# Stick-slip period of a compliant polishing head

## Result

A polishing head of mass $m$ is held laterally by a spring of stiffness $k$ and rests on a pad that moves at constant speed $V$. The largest static friction force is $F_s$, the kinetic friction force is $F_k$, and $F=F_s-F_k>0$. Without damping, a head that starts out stuck to the pad settles into a cycle of sticking and slipping with

$$
t_{\text{stick}}=\frac{2F}{kV},\qquad
t_{\text{slip}}=\sqrt{\frac{m}{k}}\left[\pi+2\arctan\!\left(\frac{V\sqrt{km}}{F}\right)\right],
$$

and the stick-slip period is their sum:

$$
T=\frac{2F}{kV}+\sqrt{\frac{m}{k}}\left[\pi+2\arctan\!\left(\frac{V\sqrt{km}}{F}\right)\right].
$$

The arctangent is the principal value, in radians.

## Premises and conventions

1. The head, its weights and the wafer move together as one rigid mass $m$ along a horizontal line. Their displacement $x$ is measured from the position of the relaxed spring, positive in the direction of pad motion. The spring mount is at rest, and the spring exerts the force $-kx$.
2. The pad surface moves rigidly at constant speed $V>0$ in the positive direction. The relative velocity of head and pad is $\dot x-V$.
3. While $\dot x<V$, the pad drags the head forward with the constant force $+F_k$, where $0<F_k<F_s$.
4. When $\dot x=V$, the contact sticks if the friction force needed to keep the head at the pad speed has magnitude at most $F_s$. The limit $F_s$ does not depend on how long the contact has been stuck.
5. The normal load is constant, and no force acts along the line of motion other than spring force and friction.
6. The head starts in the stuck state, with $|kx|<F_s$.

Three abbreviations shorten the proof:

$$
\omega=\sqrt{\frac{k}{m}},\qquad a=\frac{F}{k},\qquad \gamma=\frac{V}{\omega a}=\frac{V\sqrt{km}}{F}.
$$

Here $\omega$ is the natural angular frequency, $a$ is a length, and $\gamma$ is a dimensionless speed.

## Proof

### Step 1: breakaway

In the stuck state $\dot x=V$ is constant, so the acceleration is zero and the friction force balances the spring: it equals $kx$. Since $x$ grows at the rate $V$, the required force reaches $F_s$ at

$$
x=\frac{F_s}{k}.
$$

Sticking any longer would need a friction force above $F_s$, so slip begins here. Set $t=0$ at this instant. The velocity is still $V$, because a finite force cannot change it abruptly.

With the kinetic force acting, the initial acceleration follows from

$$
m\ddot x(0)=F_k-F_s=-F<0 .
$$

The head therefore becomes slower than the pad, as premise 3 requires for a forward kinetic force.

### Step 2: motion during slip

Newton's second law during slip reads

$$
m\ddot x=-kx+F_k .
$$

Measure the displacement from the point where spring force and kinetic friction balance, $y=x-F_k/k$. Then

$$
\ddot y=-\omega^2y,\qquad y(0)=\frac{F_s-F_k}{k}=a,\qquad \dot y(0)=V .
$$

The solution with these initial values is

$$
y(t)=a\cos\omega t+\frac{V}{\omega}\sin\omega t
     =a\left(\cos\theta+\gamma\sin\theta\right),\qquad \theta=\omega t .
$$

### Step 3: the end of slip

Slip lasts until the head again has the speed of the pad. Differentiating $y$ gives $\dot y=\omega a(-\sin\theta+\gamma\cos\theta)$. With $V=\omega a\gamma$, the speed by which the head lags behind the pad is

$$
V-\dot y=\omega a\left[\gamma(1-\cos\theta)+\sin\theta\right].
$$

The half-angle formulas $1-\cos\theta=2\sin^2(\theta/2)$ and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ turn this into

$$
V-\dot y=2\omega a\,\sin\frac{\theta}{2}\left[\cos\frac{\theta}{2}+\gamma\sin\frac{\theta}{2}\right].
$$

Let $\beta=\arctan\gamma$, so that $0<\beta<\pi/2$, $\cos\beta=1/\sqrt{1+\gamma^2}$ and $\sin\beta=\gamma/\sqrt{1+\gamma^2}$. The bracket is then a single cosine:

$$
V-\dot y=2\omega a\sqrt{1+\gamma^2}\;\sin\frac{\theta}{2}\,\cos\!\left(\frac{\theta}{2}-\beta\right).
$$

As $\theta$ grows from zero, the argument of the cosine grows from $-\beta$, which lies above $-\pi/2$. The cosine stays positive until its argument reaches $\pi/2$, that is, until

$$
\theta_s=\pi+2\beta=\pi+2\arctan\gamma .
$$

This angle is smaller than $2\pi$, so $\sin(\theta/2)$ is positive throughout $0<\theta\le\theta_s$. The lag speed is therefore positive for $0<\theta<\theta_s$ and vanishes for the first time at $\theta_s$. This confirms that the kinetic force keeps its direction during slip, and it gives

$$
t_{\text{slip}}=\frac{\theta_s}{\omega}=\sqrt{\frac{m}{k}}\left[\pi+2\arctan\gamma\right].
$$

### Step 4: the position at recapture

From $\theta_s=\pi+2\beta$ follow $\cos\theta_s=-\cos2\beta$ and $\sin\theta_s=-\sin2\beta$. Since $\gamma=\tan\beta$,

$$
y(\theta_s)=-a\left(\cos2\beta+\tan\beta\,\sin2\beta\right).
$$

Insert $\cos2\beta=1-2\sin^2\beta$ and $\tan\beta\sin2\beta=2\sin^2\beta$. The sum in the parentheses is 1, and

$$
y(\theta_s)=-a .
$$

The slip thus starts at $y=+a$ and ends at $y=-a$.

The spring force needed to be balanced at recapture is

$$
kx=F_k-F=2F_k-F_s .
$$

Because $0<F_k<F_s$, this value lies between $-F_s$ and $F_s$. By premise 4 the contact sticks.

### Step 5: stick time and periodicity

During the next stick interval the head moves with the pad at speed $V$. It must travel from $y=-a$ to the breakaway point $y=+a$, a distance $2a$. Throughout this travel the required friction force increases from $2F_k-F_s$ to $F_s$ and stays within the static limit. Hence

$$
t_{\text{stick}}=\frac{2a}{V}=\frac{2F}{kV}.
$$

At the end, position and velocity have the same values as at $t=0$. The motion repeats, and its period is $T=t_{\text{stick}}+t_{\text{slip}}$. This completes the proof.

## Consequences

### Dependence on speed

In dimensionless form,

$$
\omega T=\frac{2}{\gamma}+\pi+2\arctan\gamma,\qquad
\frac{d(\omega T)}{d\gamma}=-\frac{2}{\gamma^2}+\frac{2}{1+\gamma^2}=-\frac{2}{\gamma^2(1+\gamma^2)}<0 .
$$

At fixed $m$, $k$ and $F$, the period falls as the pad speed rises. Its limit for $\gamma\to\infty$ is the natural period $2\pi/\omega$. The stick-slip frequency $1/T$ is therefore below the natural frequency $\omega/2\pi$ at every finite speed.

The duration in units of $1/\omega$ is plotted against $\gamma$ for the full cycle and for its stick and slip parts; in this form the curves hold for any fixed $m$, $k$ and $F$. Sticking takes up most of the cycle at the low-speed end, but its share shrinks as $\gamma$ grows. The slip time meanwhile rises toward the natural period from below, while the full period falls toward it from above.

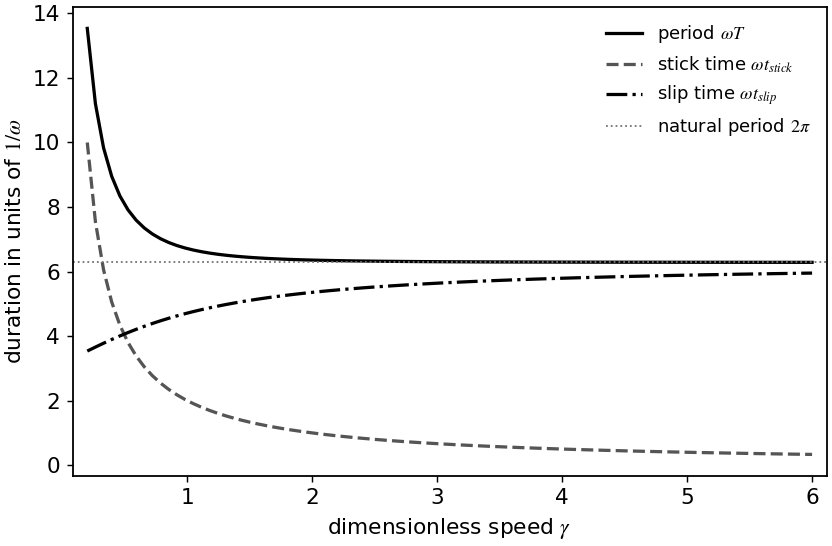

### Swing of the head

The slip solution can be written as $y=a\sqrt{1+\gamma^2}\cos(\theta-\beta)$. Its maximum at $\theta=\beta$ and its minimum at $\theta=\pi+\beta$ both lie before $\theta_s=\pi+2\beta$. During sticking $|y|\le a$. The peak-to-peak displacement over the full cycle is therefore

$$
S=2a\sqrt{1+\gamma^2}.
$$

### Sliding distance

Over one cycle the pad advances by $VT$, while the head returns to its starting position. The pad thus slides past the wafer by

$$
d=VT .
$$

All of this sliding takes place during $t_{\text{slip}}$. The mean relative speed is $V$ over the whole cycle and $VT/t_{\text{slip}}$ over the slip interval.

### A head loaded by its own weight

Let the pad carry the whole weight of the head, with no further vertical force. The normal load is then $mg$. With static and kinetic friction coefficients $\mu_s$ and $\mu_k$,

$$
F=(\mu_s-\mu_k)mg .
$$

Define $u=1/\gamma=(\mu_s-\mu_k)g\sqrt{m/k}/V$. Since $\arctan\gamma=\pi/2-\arctan u$ for positive $\gamma$, the period becomes

$$
T=\sqrt{\frac{m}{k}}\left[2\pi+2(u-\arctan u)\right].
$$

The derivative of $u-\arctan u$ is $u^2/(1+u^2)>0$, and $u$ grows with $m$. Adding weights at fixed stiffness, speed and friction coefficients therefore lengthens the period through both factors.

## Numerical illustration: a weighted head on a silicon carbide polisher

Consider a model polisher that presses a silicon carbide wafer onto the pad by dead weight. The total moving mass is assumed to be 40 kg, and the lateral stiffness of the head mount is assumed to be 1000 N/mm. The assumed friction coefficients of the wetted contact are $\mu_s=$ 0.45 and $\mu_k=$ 0.40. The pad creeps at 2 mm/s, and $g=$ 9.81 m/s².

The force difference is

$$F=(\mu_s-\mu_k)mg,$$

which gives 19.6 N. The natural angular frequency $\omega=\sqrt{k/m}$ is 158 s⁻¹, and the dimensionless speed $\gamma=V\sqrt{km}/F$ is 0.645. The formulas above then yield:

| Quantity | Formula | Value |
|---|---|---|
| Stick time | $2F/(kV)$ | 19.6 ms |
| Slip time | $(\pi+2\arctan\gamma)/\omega$ | 27.1 ms |
| Stick-slip period | $T=t_{\text{stick}}+t_{\text{slip}}$ | 46.7 ms |
| Stick-slip frequency | $1/T$ | 21.4 Hz |
| Natural frequency | $\omega/2\pi$ | 25.2 Hz |
| Peak-to-peak displacement | $2(F/k)\sqrt{1+\gamma^2}$ | 0.0467 mm |
| Sliding distance per cycle | $VT$ | 0.0935 mm |

The model head thus repeats its stick-slip cycle every 46.7 ms.